BERMAN'S FORMULA FOR THE TRANSMISSION OF A TUBE: AN UPPER BOUND MISTAKEN FOR THE SOLUTION

1. Statement

The Clausing transmission W of a tube is the fraction of the molecules entering at one end that leave at the other. For a circular tube of radius a and length L, put x = L/a and q = √(x² + 4). Berman's formula is

W_B = 1 + x²/4 − xq/4 − [(8 − x²)q + x³ − 16]² / [72xq − 288 ln((x + q)/2)].   (1)

It is the least value that the variational form of the Clausing problem takes on linear trial functions, and W < W_B for every x > 0. For x = 10 it gives W_B = 0.190994, whereas W lies between 0.190939 and 0.190943. Bounds are rounded to the last digit shown. The attempt in section 3, which concludes that W = W_B, is wrong.

The premises are these. The flow is steady and the molecules do not collide with one another. The wall absorbs none of them and re-emits each at the point of impact according to the cosine law. The entrance opens on a Maxwellian gas at rest, so that the entering flux is uniform and also follows the cosine law. Nothing returns through the exit.

2. The Clausing equation

Lengths are measured in units of a. The axial coordinate z runs from 0 at the entrance to x at the exit. For an axial distance s ≥ 0, write r = √(s² + 4).

Let F(s) be the fraction of the entering molecules that reach the cross-section at distance s without touching the wall. The rims of this section and of the entrance lie on a sphere of radius r/2. The straight paths through both sections are those joining the two outer caps, each of area πr(r − s)/2. Between two surface elements of a sphere, the cosine-law exchange factor is the reciprocal of the sphere's area, 1/(πr²). Multiplying it by both cap areas and dividing by the entrance area π gives

F(s) = (r − s)²/4 = 1 + s²/2 − sr/2.

A wall ring has area 2π ds. The flux that strikes it directly from the entrance, in units of the entering flux, is therefore

G(s) = −½ dF/ds = (s² + 2)/(2r) − s/2.

By reciprocity, G(s) is also the probability that a molecule leaving the wall crosses a given section at distance s before it strikes the wall again. The probability density for its next impact at distance s on a given side is

K(s) = −dG/ds = ½ − s(s² + 6)/(2r³).

Both G and K are positive, because (s² + 2)² − s²r² = 4 and r⁶ − s²(s² + 6)² = 12s² + 64. The integral of F from 0 to s, and the integral of that function in turn, are

H(s) = s + s³/6 − (r³ − 8)/6,
H₂(s) = 4s/3 + s²/2 + s⁴/24 − sr(s² + 10)/24 − ln((s + r)/2).

Define the scalar product ⟨v, w⟩ = ∫₀ˣ v w dz and the symmetric operator A by

Aw(z) = w(z) − ∫₀ˣ K(|z − y|) w(y) dy.

Let ψ(z) be the flux on the wall in units of the entering flux. Each ring emits what it receives from the entrance and from the other rings. The exit receives the direct beam and the molecules coming from the wall. These two balances are

Aψ = G(z),   W = F(x) + 2∫₀ˣ G(x − z) ψ(z) dz.   (2)

The first is Clausing's integral equation. Two integrations by parts, with G(0) = ½ and F(0) = 1, give for a smooth function w

Aw = G(z)w(0) + G(x − z)w(x) − ½[F(z)w′(0) − F(x − z)w′(x)] − ½∫₀ˣ F(|z − y|) w″(y) dy.   (3)

In particular, A applied to the constant 1 is p(z) = G(z) + G(x − z), the probability of escape in one flight from the wall. Since p is positive on the closed interval, the integral operator with kernel K is a contraction, and (2) has one continuous solution.

Put ψ = ½ + u and g(z) = ½[G(z) − G(x − z)]. Then Au = g. The source g is odd about the mid-plane z = x/2 and A commutes with reflection in that plane, so u is odd as well. Using ∫₀ˣ G dz = [1 − F(x)]/2, equations (2) become

Au = g,   W = W₀ − 2⟨g, u⟩,   (4)

where W₀ = [1 + F(x)]/2 = 1 + x²/4 − xq/4.

3. A wrong attempt

The following argument contains a false line, and its answer is wrong.

Line 1. The functional

V[v] = W₀ − 4⟨g, v⟩ + 2⟨v, Av⟩   (5)

has the first variation −4⟨δv, g − Av⟩. It is stationary at v = u, where V[u] = W.

Line 2. Take the odd linear function v = cφ with φ = x/2 − z. Then V = W₀ − 4cb + 2c²M, with b = ⟨g, φ⟩ and M = ⟨φ, Aφ⟩. This is stationary at c = b/M, where it equals W₀ − 2b²/M. Call that function v₁.

Line 3. With f(z) = ½[F(z) − F(x − z)], equation (3) gives Aφ = xg + f. Integration by parts then yields

b = x[1 + F(x)]/4 − H(x)/2 = [(8 − x²)q + x³ − 16]/24,
M = xb − xH(x)/2 + H₂(x) = xq/4 − ln((x + q)/2).

Inserting these in W₀ − 2b²/M gives expression (1).

Line 4. V is stationary at v₁, and a stationary point of V solves the integral equation. Hence u = v₁.

Line 5. The wall flux is therefore the straight line ψ₁ = ½ + c(x/2 − z), which ends at the exit at ε = (1 − cx)/2, and W = W_B with no error of approximation.

For x = 10 one finds b = 1.90752, M = 23.1827 and c = 0.082282. The wrong answer is that the transmission equals 0.190994 in all six decimals and that the wall flux at the exit is 0.0886.

4. The symptom

In steady flow with no absorption, the same net number of molecules passes every cross-section. In units of the entering flow, the net flow through the section at z is the direct beam, plus what comes from the wall upstream, minus what comes back from the wall downstream:

J(z) = F(z) + 2∫₀ᶻ G(z − y) ψ(y) dy − 2∫ from z to x of G(y − z) ψ(y) dy.

Differentiation gives dJ/dz = −2[G(z) − Aψ]. For the solution of (2), J is thus constant and equal to W. For the straight line ψ₁, integration by parts gives instead

J₁(z) = ε[F(z) + F(x − z)] + c[H(z) + H(x − z)].   (6)

This function is even about the mid-plane. For x = 10 it takes these values:

entrance and exit: J₁ = 0.19099
z = 1: J₁ = 0.18793
z = 3: J₁ = 0.19200
mid-plane: J₁ = 0.19391

The flow first falls below its entrance value and then rises above it. At the mid-plane it exceeds the flow through the exit by 1.5 %. The supposed solution destroys molecules in some parts of the hole and creates them in others. A comparison of the two ends does not reveal this, because both give W_B. An interior section does.

Two dips, each about one radius inside an end of the tube, flank a broad maximum at the mid-plane when J₁ of (6) is plotted against z for x = 10. The true flow is the horizontal line J = W, drawn at the upper of the two bounds quoted in section 1. The curve almost meets this line at both ends, although inside the tube it departs from it by about 1.6 % in either direction.

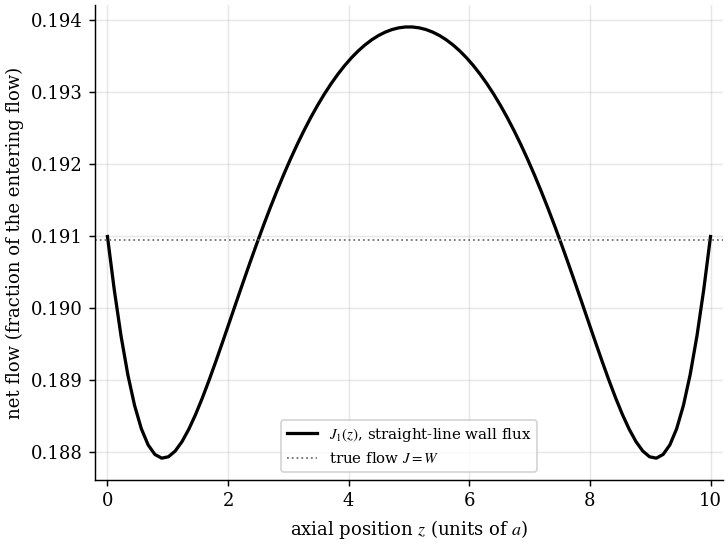

5. The faulty line

Line 4 is false. Define the residual of a trial function as ρ = g − Av. Stationarity under every variation δv forces ρ to vanish at each z. Line 2 varied the single number c, and so imposed the single condition ⟨φ, ρ⟩ = 0. The residual of v₁ is

ρ₁(z) = 2εg(z) − cf(z),   (7)

and dJ₁/dz = −2ρ₁ is the spurious source found above. For x = 10, ρ₁(0) = 0.00347, which is not zero.

No tube length rescues the line. Suppose that ρ₁ vanished on the whole interval. Its analytic continuation would then vanish along z = iτ for 0 ≤ τ < 2. As τ approaches 2, G(z) diverges, while F(z), F(x − z) and G(x − z) stay finite for x > 0. This forces ε = 0 and hence c = 1/x. But then ρ₁(0) = −[1 − F(x)]/(2x), which is negative, a contradiction. Therefore v₁ differs from u for every x > 0.

6. The mended derivation

Lines 1 to 3 stand. Line 4 is replaced by a relation between V[v] and W that holds for any continuous trial function.

Upper bound. Since ∫₀ˣ K(|z − y|) dy = 1 − p(z), the symmetry of the kernel gives

⟨w, Aw⟩ = ½∫₀ˣ∫₀ˣ K(|z − y|) [w(z) − w(y)]² dy dz + ∫₀ˣ p w² dz ≥ ∫₀ˣ p w² dz.   (8)

The quadratic form is therefore positive for every continuous w that is not identically zero. Let e = u − v be the error of the trial function, so that Ae = ρ. Expanding ⟨e, Ae⟩ and using (4) and (5) gives

V[v] − W = 2⟨e, Ae⟩.   (9)

Every trial function thus yields an upper bound on W. Because M > 0, the stationary value in line 2 is a minimum over c. Adding a constant κ to v₁ raises V by 2κ²∫₀ˣ p dz, as the cross terms vanish by parity. So W_B is the least value of V on all linear functions. Section 5 showed that e is not zero for v₁, and the mended conclusion is

W = W_B − 2⟨u − v₁, A(u − v₁)⟩ < W_B.

Lower bound. Put D = ⟨e, Ae⟩ = ⟨e, ρ⟩ and

S = ∫₀ˣ (ρ²/p) dz,

which can be evaluated without knowing u. The Cauchy–Schwarz inequality and (8) give D² ≤ S ∫₀ˣ p e² dz ≤ SD, so D ≤ S. With (9),

V[v] − 2S ≤ W ≤ V[v].   (10)

A narrower bracket. For v₁, the upper end of (10) is W_B itself, so this bracket sets no positive minimum on the error of (1). To obtain one, take the next odd polynomial, v₃ = c₁φ + c₃φ³. Equation (3), with two further integrations by parts, gives

Aφ³ = x³g/4 + 3x²f/4 − (3x/2)[H(z) − H(x − z)] + 3[H₂(z) − H₂(x − z)].

Define b₃ = ⟨g, φ³⟩, M₁₃ = ⟨φ, Aφ³⟩ and M₃₃ = ⟨φ³, Aφ³⟩. Each is a single integral of known functions. The minimum of V is reached when

Mc₁ + M₁₃c₃ = b,   M₁₃c₁ + M₃₃c₃ = b₃,

and its value is

V[v₃] = W₀ − 2(c₁b + c₃b₃).   (11)

The residual to be used in S is ρ₃ = g − c₁Aφ − c₃Aφ³.

The wall flux at the exit. At z = 0 the equation Ae = ρ reads e(0) = ρ(0) + ∫₀ˣ K(y) e(y) dy. By the Cauchy–Schwarz inequality and ∫₀ˣ p e² dz ≤ S, the last integral is at most

δ = √[S ∫₀ˣ (K(y)²/p(y)) dy]

in magnitude. Since u is odd, ψ(x) = ½ − u(0), and so

|ψ(x) − [½ − v(0) − ρ(0)]| ≤ δ.   (12)

7. Size of the error for argon in a showerhead hole

Model the hole as a tube obeying the premises of section 1, with radius a = 0.25 mm and length L = 2.5 mm, so that x = 10. The gas is argon, of atomic mass m = 39.948 amu, at T = 300 K.

Quadrature gives b₃ = 35.67757, M₁₃ = 431.1117 and M₃₃ = 9667.654. The coefficients are c₁ = 0.079975 and c₃ = 1.241 × 10⁻⁴. The brackets (10) are:

linear trial function: 0.190675 ≤ W ≤ 0.190994
cubic trial function: 0.190939 ≤ W ≤ 0.190943

The wrong answer W = W_B lies above the second bracket. The excess W_B − W is between 5.1 × 10⁻⁵ and 5.5 × 10⁻⁵, that is, between 0.027 % and 0.029 % of W.

For a reservoir of number density N, the entering flux is N√(kT/(2πm)), where k is Boltzmann's constant. The conductance, defined as the transmitted number of molecules per unit time divided by N, is then

C = W a² √(πkT/(2m)).

The factor multiplying W is the conductance of the bare aperture, 19.574 cm³/s. Formula (1) gives C = 3.7384 cm³/s, while the conductance of the model hole lies between 3.7374 and 3.7374 cm³/s. The mass and temperature enter through the aperture factor and cancel from the relative error.

For the wall flux at the exit, (12) with the cubic trial function places ψ(x) between 0.0841 and 0.0860. The attempt gave 0.0886, which is too high by between 3.0 % and 5.4 %. The error of the wall flux is linear in e, whereas by (9) the error of the transmission is quadratic in e. In this hole the relative error of the exit wall flux is more than fifty times that of the transmission.